## Wrong attempt: a round trap that seems to rotate rigidly

**This attempt is wrong, and so is its answer.** I take non-interacting, spin-polarised Li-6 at zero temperature in a harmonic cigar with long axis $x$, turning about $x$ at a constant small rate $\Omega$. I define the moment $\mathcal I$ by $\langle L_x\rangle=\mathcal I\,\Omega$ to first order in $\Omega$. With $S_i=\sum_{\rm occ}(n_i+\tfrac12)$, the cranking formula for $\omega_y\ne\omega_z$ (derived below) is

$$\mathcal I=\frac{\hbar}{2\omega_y\omega_z}\left[(\omega_y+\omega_z)^2\frac{S_z-S_y}{\omega_y-\omega_z}+(\omega_y-\omega_z)^2\frac{S_y+S_z}{\omega_y+\omega_z}\right].$$

I want closed shells with $\omega_y\to\omega_z=\omega$. There $S_y=S_z=S$, and the first quotient looks like $0/0$. I resolve it with the equilibrium condition $\omega_yS_y=\omega_zS_z$:

$$\frac{S_z-S_y}{\omega_y-\omega_z}=\frac{S_y}{\omega_z}\to\frac{S}{\omega},\qquad \mathcal I_{\rm wrong}=\frac{2\hbar S}{\omega}.$$

This is the rigid moment $m\sum\langle y^2+z^2\rangle$, since $\sum\langle y^2\rangle=\hbar S_y/(m\omega_y)$ and likewise for $z$.

## Symptom

Let $a$ and $b$ lower $n_y$ and $n_z$. In the round trap $L_x=-i\hbar(a^\dagger b-ab^\dagger)$, so it moves a particle at fixed $n_x$ and fixed $n_y+n_z$. In a closed shell every such target is occupied. Hence $L_x|\Phi\rangle=0$: the ground state $|\Phi\rangle$ is untouched by the cranking term $-\Omega L_x$ and carries no angular momentum. A rigid moment contradicts this.

## Faulty line

The fault is the substitution of $\omega_yS_y=\omega_zS_z$. Closed shells keep $S_y=S_z$ while the trap is slightly deformed, so this condition fails for every $\omega_y\ne\omega_z$. The quotient I must follow has numerator zero all the way to the limit. It is $0$, not $S/\omega$.

## Mended derivation

In the rotating frame the Hamiltonian is $H-\Omega L_x$. The first-order correction to a non-degenerate ground state gives

$$\mathcal I=2\sum_{n\ne0}\frac{|\langle n|L_x|0\rangle|^2}{E_n-E_0}.$$

From $L_x=yp_z-zp_y$,

$$L_x=\frac{-i\hbar}{2\sqrt{\omega_y\omega_z}}\left[(\omega_z-\omega_y)(ab-a^\dagger b^\dagger)+(\omega_y+\omega_z)(a^\dagger b-ab^\dagger)\right].$$

For independent fermions I may sum over all single-particle targets: a transition between two occupied orbitals appears twice, with opposite denominators, and cancels. One occupied orbital then contributes two combinations:

- Pair terms: $\dfrac{(n_y+1)(n_z+1)-n_yn_z}{\hbar(\omega_y+\omega_z)}=\dfrac{n_y+n_z+1}{\hbar(\omega_y+\omega_z)}$.
- Exchange terms: $\dfrac{(n_y+1)n_z-n_y(n_z+1)}{\hbar(\omega_y-\omega_z)}=\dfrac{n_z-n_y}{\hbar(\omega_y-\omega_z)}$.

Multiplying by the squared coefficients and by 2, then summing over occupied orbitals, gives the cranking formula. For closed shells it becomes

$$\mathcal I=\frac{\hbar S(\omega_y-\omega_z)^2}{\omega_y\omega_z(\omega_y+\omega_z)}\;\longrightarrow\;0\qquad(\omega_y\to\omega_z),$$

in agreement with $L_x|\Phi\rangle=0$.

This is the irrotational moment. Set $Y=m\sum\langle y^2\rangle$ and $Z=m\sum\langle z^2\rangle$. The curl-free flow $\mathbf v=\alpha\Omega(0,z,y)$ changes $m\sum\langle yz\rangle$ at the rate $\alpha\Omega(Y+Z)$, while turning the density requires $\Omega(Y-Z)$. So $\alpha=(Y-Z)/(Y+Z)$, and the angular momentum $\alpha\Omega(Y-Z)$ gives $\mathcal I_{\rm irr}=(Y-Z)^2/(Y+Z)$. Inserting $Y=\hbar S/\omega_y$ and $Z=\hbar S/\omega_z$ reproduces the closed-shell result. A single particle in the ground orbital is the case $S=\tfrac12$.

The rigid value belongs to a different premise: $\omega_yS_y=\omega_zS_z$ with $\omega_y\ne\omega_z$.

## Size of the error

I choose $\omega_x/2\pi=$ 100 Hz and a mean transverse frequency $\omega/2\pi=$ 1000 Hz, with $\omega_{y,z}=\omega(1\pm\delta)$ and $\delta=$ 0.01. The ratio is $\lambda=\omega/\omega_x=$ 10. I fill all orbitals with $n_x+\lambda(n_y+n_z)\le K$, where $K=$ 45. The transverse shells $p=n_y+n_z$ then run from 0 to 4, and

$$N=\sum_{p=0}^{4}(p+1)(K+1-\lambda p),\qquad S=\sum_{p=0}^{4}\frac{(p+1)^2}{2}(K+1-\lambda p),$$

which gives $N=$ 290 atoms and $S=$ 415.

The deformation must not reorder the filling. In units of $\hbar\omega_x$, and apart from the common zero-point energy, occupied levels lie at or below $K+4\lambda\delta=$ 45.4. Empty levels with $p\le4$ lie at or above $K+1-4\lambda\delta=$ 45.6, and those with $p\ge5$ at or above $5\lambda(1-\delta)=$ 49.5. The shells stay closed.

At $\Omega/2\pi=$ 1 Hz:

| Trap | Wrong $\langle L_x\rangle/\hbar$ | Mended $\langle L_x\rangle/\hbar$ |
|---|---:|---:|
| round, $\delta=0$ | 0.830 | 0 |
| deformed, $\delta=$ 0.01 | 0.830 | 8.30 × 10⁻⁵ |

In the round trap the whole wrong value is error. In the deformed trap, carrying over the wrong limit overstates the moment by the factor $(1-\delta^2)/\delta^2=$ 9999. The atomic mass cancels from both moments.

The mended angular momentum falls as $\delta^2$ towards the round trap, while the wrong value stays level, so the gap between them widens as the deformation shrinks. Both are plotted as $\langle L_x\rangle/\hbar$ against $\delta$ for the same filling, with $\omega/2\pi=$ 1000 Hz, $\omega_x/2\pi=$ 100 Hz and $\Omega/2\pi=$ 1 Hz held fixed. The range stops short of $\delta=1/(8\lambda)=$ 0.0125, where the highest occupied and lowest empty levels would meet.

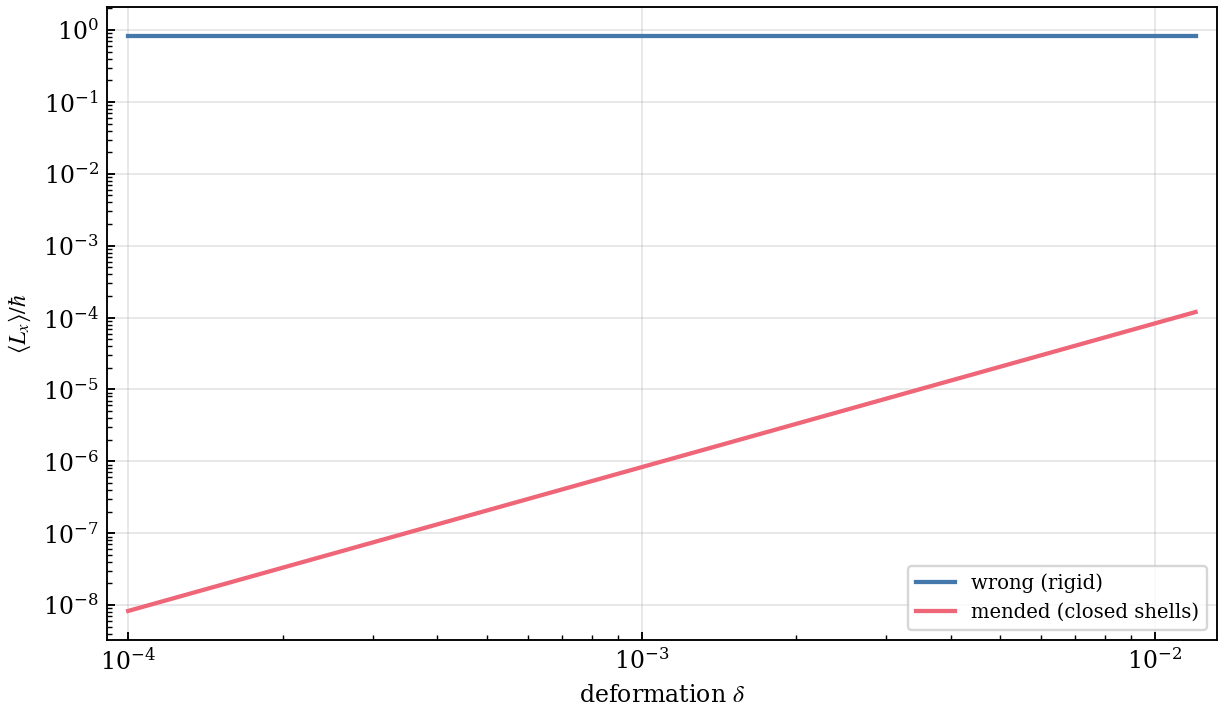

